\section{Generalised Planck emission of an excited semiconductor}

The luminescence of a semiconductor whose electrons and holes have separate quasi-Fermi levels is fixed by the carrier temperature, the splitting of the levels and the absorptivity of the sample. We derive this relation from the rates of single optical transitions and then apply it to hot carriers in a quantum well.

\subsection{Premises}

The sample is a plate in vacuum, in a steady state. Let $\Phi(E)\,dE$ be the number of photons with energies between $E$ and $E+dE$ that leave one face, per unit time and area, into the vacuum hemisphere when no light of that energy is incident. The polar angle $\theta$ is measured in vacuum from the normal of the face, and $\sigma=s,p$ labels the two linear polarisations. We assume the following.

\begin{enumerate}
\item The electrons are independent particles. Conduction states of energy $\varepsilon_c$ and valence states of energy $\varepsilon_v$ are occupied by electrons with the probabilities
\begin{equation}
f_c=\frac{1}{e^{(\varepsilon_c-F_c)/k_BT}+1},\qquad
f_v=\frac{1}{e^{(\varepsilon_v-F_v)/k_BT}+1}.
\label{eq:fermi}
\end{equation}
The temperature $T$, common to both bands, and the splitting $M=F_c-F_v$ are uniform over the absorbing region. No premise ties $T$ to the temperature of the lattice.
\item Photons of energy $E$ are absorbed and emitted by one-photon transitions between these bands, with $\varepsilon_c-\varepsilon_v=E$, and by no other process. The rates follow the golden rule. The occupations \eqref{eq:fermi} are maintained by the excitation and do not respond to the light at $E$.
\item Apart from these transitions the sample is a linear, lossless, time-independent optical structure. The whole sample is reciprocal, that is, its permittivity tensor is symmetric.
\item The photon energy satisfies $E>M$.
\end{enumerate}

\subsection{Balance of the transitions}

Consider one pair of states and one optical mode with mean photon number $n$. Absorption needs a filled valence state and an empty conduction state, and emission needs the reverse. The squared matrix elements of the photon annihilation and creation operators supply the factors $n$ and $n+1$. The electronic matrix elements of the two processes are complex conjugates, so both rates contain the same coefficient $w\ge0$:
\begin{equation}
r_{\mathrm{abs}}=w\,n\,f_v(1-f_c),\qquad
r_{\mathrm{em}}=w\,(n+1)\,f_c(1-f_v).
\label{eq:rates}
\end{equation}
In the difference the terms in $nf_cf_v$ cancel, leaving
\begin{equation}
r_{\mathrm{em}}-r_{\mathrm{abs}}=w\left[f_c(1-f_v)-n\,(f_v-f_c)\right].
\label{eq:net}
\end{equation}
The first term is spontaneous emission. The second is absorption reduced by stimulated emission.

Each Fermi function obeys $(1-f)/f=e^{(\varepsilon-F)/k_BT}$. Because the two bands share one temperature, dividing this ratio for the conduction state by that for the valence state gives
\begin{equation}
\frac{f_v(1-f_c)}{f_c(1-f_v)}=e^{(E-M)/k_BT}.
\label{eq:ratio}
\end{equation}
Subtracting one from each side and rearranging, we obtain
\begin{equation}
f_c(1-f_v)=(f_v-f_c)\,n_M,\qquad
n_M\equiv\frac{1}{e^{(E-M)/k_BT}-1}.
\label{eq:nM}
\end{equation}
The function $n_M$ is a Bose distribution with chemical potential $M$. For $E>M$ it is positive, and so is $f_v-f_c$. It has the same value for every pair of states with transition energy $E$, wherever the pair lies in the bands or in the sample. It can therefore be taken outside the sum of Eq.~\eqref{eq:net} over all pairs, and the transitions change the photon number at the rate
\begin{equation}
\frac{dn}{dt}=\Gamma\,(n_M-n),\qquad
\Gamma=\sum_{\mathrm{pairs}}w\,(f_v-f_c)\ge0 .
\label{eq:relax}
\end{equation}
Matrix elements and densities of states enter through $\Gamma$. They set the speed at which a mode approaches the occupation $n_M$, but not that occupation itself.

\subsection{Flux carried by the vacuum modes}

A photon in vacuum has the wave number $q=2\pi E/hc$. For each polarisation, the number of modes per unit volume in the energy interval $dE$ and the solid angle $d\Omega$ is
\begin{equation}
\frac{q^2\,dq\,d\Omega}{(2\pi)^3}=\frac{E^2}{h^3c^3}\,dE\,d\Omega .
\label{eq:modes}
\end{equation}
Each mode holds $n$ photons, whose velocity normal to the face is $c\cos\theta$. The flux per area and energy in one polarisation is thus
\begin{equation}
d\Phi=n\,\frac{E^2}{h^3c^2}\cos\theta\,d\Omega .
\label{eq:flux}
\end{equation}

To label the waves, impose periodic boundary conditions on an area $S$ of the plate. At fixed $E$, a choice of face, polarisation and parallel wave vector $\mathbf q_\parallel$ defines one incoming and one outgoing \emph{channel}. The allowed $\mathbf q_\parallel$ have the density $S/(2\pi)^2$, and $q_\parallel=q\sin\theta$ gives $d^2q_\parallel=q^2\cos\theta\,d\Omega$. Hence $d\Omega$ contains $SE^2\cos\theta\,d\Omega/(hc)^2$ channels of each polarisation. Dividing the photon current $S\,d\Phi\,dE$ by this number shows that each channel carries $n\,dE/h$ photons per unit time, whatever its direction. Equal occupations of two channels therefore mean equal photon currents.

\subsection{Emission and absorptivity}

Let $P_{ij}$ be the probability that a photon entering through channel $j$ leaves through channel $i$, with absorption taken net of stimulated emission as in Eq.~\eqref{eq:relax}. That equation is linear in $n$, and by premise 2 its coefficients are fixed. For mutually incoherent incoming channels the outgoing occupations are then
\begin{equation}
n_i^{\mathrm{out}}=\sum_j P_{ij}\,n_j^{\mathrm{in}}+e_i ,
\label{eq:linear}
\end{equation}
where the sum covers both faces. The term $e_i$ is the luminescence, and it does not depend on the illumination. We may therefore find it by choosing a convenient illumination.

Let every incoming channel have the occupation $n_M$, and consider the state in which all modes, inside and outside the sample, are mutually incoherent and have this occupation. By Eq.~\eqref{eq:relax}, which holds for any choice of modes, the transitions leave this state unchanged. Lossless reflection, refraction and scattering mix the mode amplitudes by a unitary transformation. The matrix of occupations and correlations is here $n_M$ times the unit matrix, which a unitary transformation leaves unchanged as well. The state is thus stationary, and since $\Gamma\ge0$ no departure from it is amplified. Setting $n_i^{\mathrm{out}}=n_j^{\mathrm{in}}=n_M$ in Eq.~\eqref{eq:linear} gives
\begin{equation}
e_i=n_M\Bigl(1-\sum_j P_{ij}\Bigr).
\label{eq:source}
\end{equation}

The sum in Eq.~\eqref{eq:source} runs over entrances at a fixed exit, whereas an absorptivity involves a sum over exits at a fixed entrance. Reciprocity connects the two. Let $\bar\imath$ and $\bar\jmath$ denote the channels $i$ and $j$ with the direction of travel reversed. By premise 3 the Lorentz reciprocity theorem applies and gives $P_{ij}=P_{\bar\jmath\,\bar\imath}$. The sum $\sum_jP_{\bar\jmath\,\bar\imath}$ is the probability that a photon entering through $\bar\imath$ leaves the sample by any channel. Its complement is the absorptivity $a_{\bar\imath}$, so that
\begin{equation}
e_i=a_{\bar\imath}\,n_M .
\label{eq:kirchhoff}
\end{equation}
The occupation emitted into a direction is $n_M$ times the absorptivity for light arriving from that direction with the same polarisation.

\subsection{The emission law}

Write the absorptivity of the chosen face as $a_\sigma(E,\theta,\varphi)$, with $\varphi$ the azimuth. Insert Eq.~\eqref{eq:kirchhoff} into Eq.~\eqref{eq:flux}, sum over polarisations and integrate over the hemisphere:
\begin{equation}
\Phi(E)=n_M\,\frac{E^2}{h^3c^2}\sum_\sigma\int a_\sigma\cos\theta\,d\Omega .
\label{eq:sum}
\end{equation}
The weight $\cos\theta$ integrates to $2\pi\int_0^{\pi/2}\cos\theta\sin\theta\,d\theta=\pi$ for each polarisation, and to $2\pi$ for both. The normalised average over angle and polarisation is therefore
\begin{equation}
A(E)=\frac{1}{2\pi}\sum_\sigma\int a_\sigma(E,\theta,\varphi)\cos\theta\,d\Omega ,
\label{eq:A}
\end{equation}
and Eq.~\eqref{eq:sum} becomes the generalised Planck law,
\begin{equation}
\boxed{\;\Phi(E)=A(E)\,\frac{2\pi E^2}{h^3c^2}\,\frac{1}{e^{(E-M)/k_BT}-1}\;}
\label{eq:planck}
\end{equation}
valid under premises 1 to 4. The refractive index and the geometry enter through $A$. Since $\Gamma$ contains $f_v-f_c$, this $A$ is the absorptivity of the sample \emph{in its excited state}.

For $M=0$ and $A=1$, Eq.~\eqref{eq:planck} is the black-body spectrum, and $\int_0^\infty E\,\Phi\,dE=2\pi^5(k_BT)^4/(15h^3c^2)$ is the Stefan--Boltzmann law. For general $M$, solving Eq.~\eqref{eq:planck} for the exponent gives
\begin{equation}
Y(E)\equiv\ln\left[1+\frac{2\pi E^2A(E)}{h^3c^2\,\Phi(E)}\right]=\frac{E-M}{k_BT}.
\label{eq:line}
\end{equation}
If $A$ and the absolute flux are known, $Y$ is a straight line whose slope gives $T$ and whose extrapolated zero gives $M$.

\subsection{A quantum well in a transparent plate}

Take a plate of refractive index $n_r$ with a well parallel to its faces. In this model successive passes of a ray add in intensity, and the well attenuates a ray without reflecting it. Each face has the reflectance $R$ from either side. Integrating Eq.~\eqref{eq:relax} over one passage through the well, with the optical depth $\tau=\int\Gamma\,dt$, changes the occupation $n$ into $ne^{-\tau}+(1-e^{-\tau})\,n_M$.

By symmetry, the light arriving at either face from inside has the same occupation $n_+$. It has been reflected at the opposite face and has then crossed the well, so
\begin{equation}
n_+=Re^{-\tau}n_++(1-e^{-\tau})\,n_M .
\label{eq:ray}
\end{equation}
The emitted occupation is $(1-R)\,n_+=(1-R)(1-e^{-\tau})\,n_M/(1-Re^{-\tau})$. For a ray incident from outside, adding the fractions absorbed on successive passes gives
\begin{equation}
a=(1-R)(1-e^{-\tau})\sum_{l=0}^{\infty}\left(Re^{-\tau}\right)^l
=\frac{(1-R)(1-e^{-\tau})}{1-Re^{-\tau}} .
\label{eq:slab}
\end{equation}
The emitted occupation equals $a\,n_M$, which confirms Eq.~\eqref{eq:kirchhoff} by direct calculation.

Let $u=\cos\theta$, and let $v$ be the cosine of the internal angle. Snell's law and the Fresnel formulas give
\begin{equation}
v=\sqrt{1-\frac{1-u^2}{n_r^2}},\qquad
R_s=\left(\frac{u-n_rv}{u+n_rv}\right)^2,\qquad
R_p=\left(\frac{n_ru-v}{n_ru+v}\right)^2 .
\label{eq:fresnel}
\end{equation}

The well has one electron and one hole subband, parabolic and spin degenerate, with masses $m_e$ and $m_h$ and separated by the gap $E_g$. Transitions conserve the in-plane wave vector and have a constant oscillator strength, isotropic in the plane and zero normal to it. The joint density of states is constant above $E_g$. The optical depth $\tau_0$ of the unexcited well at normal incidence is proportional to the product of the two, and is therefore constant as well. The absorbed power is proportional to the square of the in-plane field, which carries a factor $1$ for $s$ and $v^2$ for $p$ polarisation. The incident power per area of the well is proportional to $v$. For $E>E_g$, therefore,
\begin{equation}
\tau_s=\frac{\tau_0\,(f_v-f_c)}{v},\qquad
\tau_p=\tau_0\,(f_v-f_c)\,v,\qquad
A=\int_0^1(a_s+a_p)\,u\,du ,
\label{eq:tau}
\end{equation}
where the last form is Eq.~\eqref{eq:A} integrated over the azimuth.

Let electrons and holes have the same sheet density $N$. Define $\eta_e$ and $\eta_h$ as the distances of the quasi-Fermi levels from their subband edges in units of $k_BT$, counted positive into the subbands. Integrating the Fermi function over the density of states $m/\pi\hbar^2$ gives $N=(mk_BT/\pi\hbar^2)\ln(1+e^{\eta})$ for each carrier type, whence
\begin{equation}
\eta_{e,h}=\ln\left[\exp\left(\frac{\pi\hbar^2N}{m_{e,h}k_BT}\right)-1\right],\qquad
M=E_g+k_BT\,(\eta_e+\eta_h).
\label{eq:eta}
\end{equation}
At a common wave vector the two carriers share the excess energy in inverse proportion to their masses. With $x=(E-E_g)/k_BT$ and $\beta=m_h/(m_e+m_h)$,
\begin{equation}
f_c=\frac{1}{e^{\beta x-\eta_e}+1},\qquad
1-f_v=\frac{1}{e^{(1-\beta)x-\eta_h}+1}.
\label{eq:occ}
\end{equation}

To first order in $\tau$, Eq.~\eqref{eq:slab} reduces to $a=\tau$. Since $u\,du=n_r^2\,v\,dv$, the average in Eq.~\eqref{eq:tau} is then $A=G\tau_0(f_v-f_c)$, with
\begin{equation}
G=n_r^2\int_{v_0}^1(1+v^2)\,dv=n_r^2\left(1-v_0+\frac{1-v_0^3}{3}\right),\qquad
v_0=\sqrt{1-n_r^{-2}} .
\label{eq:G}
\end{equation}
Equations~\eqref{eq:nM} and \eqref{eq:planck} give, to this order,
\begin{equation}
\Phi(E)=G\tau_0\,\frac{2\pi E^2}{h^3c^2}\,f_c(1-f_v).
\label{eq:thin}
\end{equation}
This expression stays finite as $E$ approaches $M$, because the zero of $A$ cancels the pole of $n_M$.

\subsection{Numerical illustration: hot carriers in an InGaAs well}

We represent an InGaAs well by a model with the assumed parameters $E_g=0.80$~eV, $m_e=0.04\,m_0$, $m_h=0.4\,m_0$, $\tau_0=0.006$ and $n_r=3.2$, where $m_0$ is the free-electron mass. The excitation is assumed to maintain $N=10^{12}$~cm$^{-2}$ at a carrier temperature $T=600$~K. All results below are those of this model.

The thermal energy is $k_BT=51.7$~meV. Equation~\eqref{eq:eta} gives $\eta_e=0.780$, $\eta_h=-2.10$ and $M=0.732$~eV. This splitting lies below $E_g$, so premise 4 holds over the whole emission band. The table follows from Eqs.~\eqref{eq:slab}--\eqref{eq:occ} and \eqref{eq:planck}, with the angular integral evaluated numerically.

\begin{center}
\begin{tabular}{ccccc}
\hline
$E$ (eV) & $f_v-f_c$ & $A$ (\%) & $n_M$ & $\Phi$ (cm$^{-2}$\,s$^{-1}$\,eV$^{-1}$)\\
\hline
$0.82$ & $0.289$ & $0.173$ & $0.222$ & $2.55 \times 10^{19}$\\
$0.86$ & $0.469$ & $0.280$ & $0.0916$ & $1.88 \times 10^{19}$\\
$0.90$ & $0.633$ & $0.379$ & $0.0403$ & $1.22 \times 10^{19}$\\
$1.00$ & $0.860$ & $0.513$ & $0.00563$ & $2.85 \times 10^{18}$\\
\hline
\end{tabular}
\end{center}

The first-order spectrum \eqref{eq:thin}, with $G=1.0004$, exceeds the tabulated fluxes by at most $0.61$\,\%. Its integral over $E>E_g$ is $2.89 \times 10^{18}$ photons per cm$^2$ and second from one face.

Inserting the last two rows into Eq.~\eqref{eq:line} returns the values of $T$ and $M$ given above. Suppose instead that $A$ is replaced there by the absorptivity of the unexcited well, $A_0=0.596$\,\%, obtained with $f_v-f_c=1$. The line through the same two points then gives an apparent temperature of $706$~K and an apparent splitting of $0.675$~eV. Band filling makes $A/A_0$ smaller than one and increasing with $E$, so the spectrum falls more slowly than it would at constant absorptivity. For the points at $0.90$ and $1.00$~eV, the analysis with $A_0$ therefore overestimates the carrier temperature by $106$~K and underestimates the splitting by $56$~meV.

The photon energy $E$ runs upward from the gap in the plot of $Y(E)$, Eq.~\eqref{eq:line}, at fixed $N=10^{12}$~cm$^{-2}$ and $T=600$~K. With the excited absorptivity $A(E)$, $Y$ is a straight line of slope $1/k_BT$; with $A_0$ it is a curve that lies above this line and approaches it as band filling fades at high energy. The line through the two marked points, at $0.90$ and $1.00$~eV, is therefore too shallow and gives the apparent temperature of $706$~K.

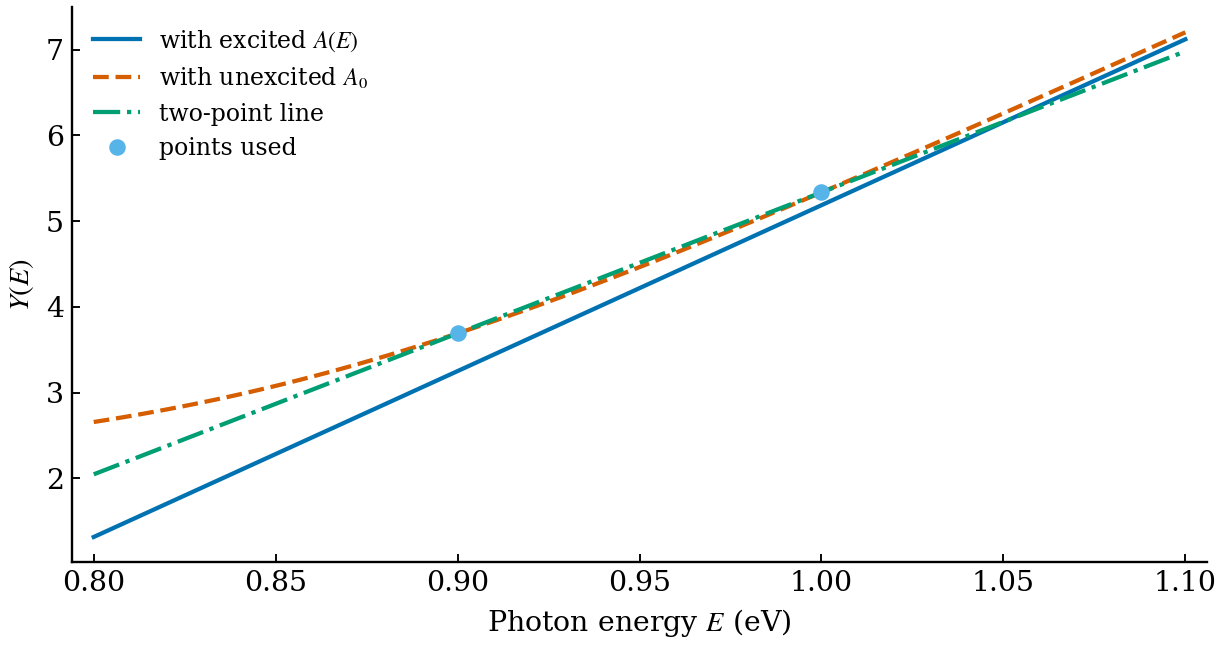

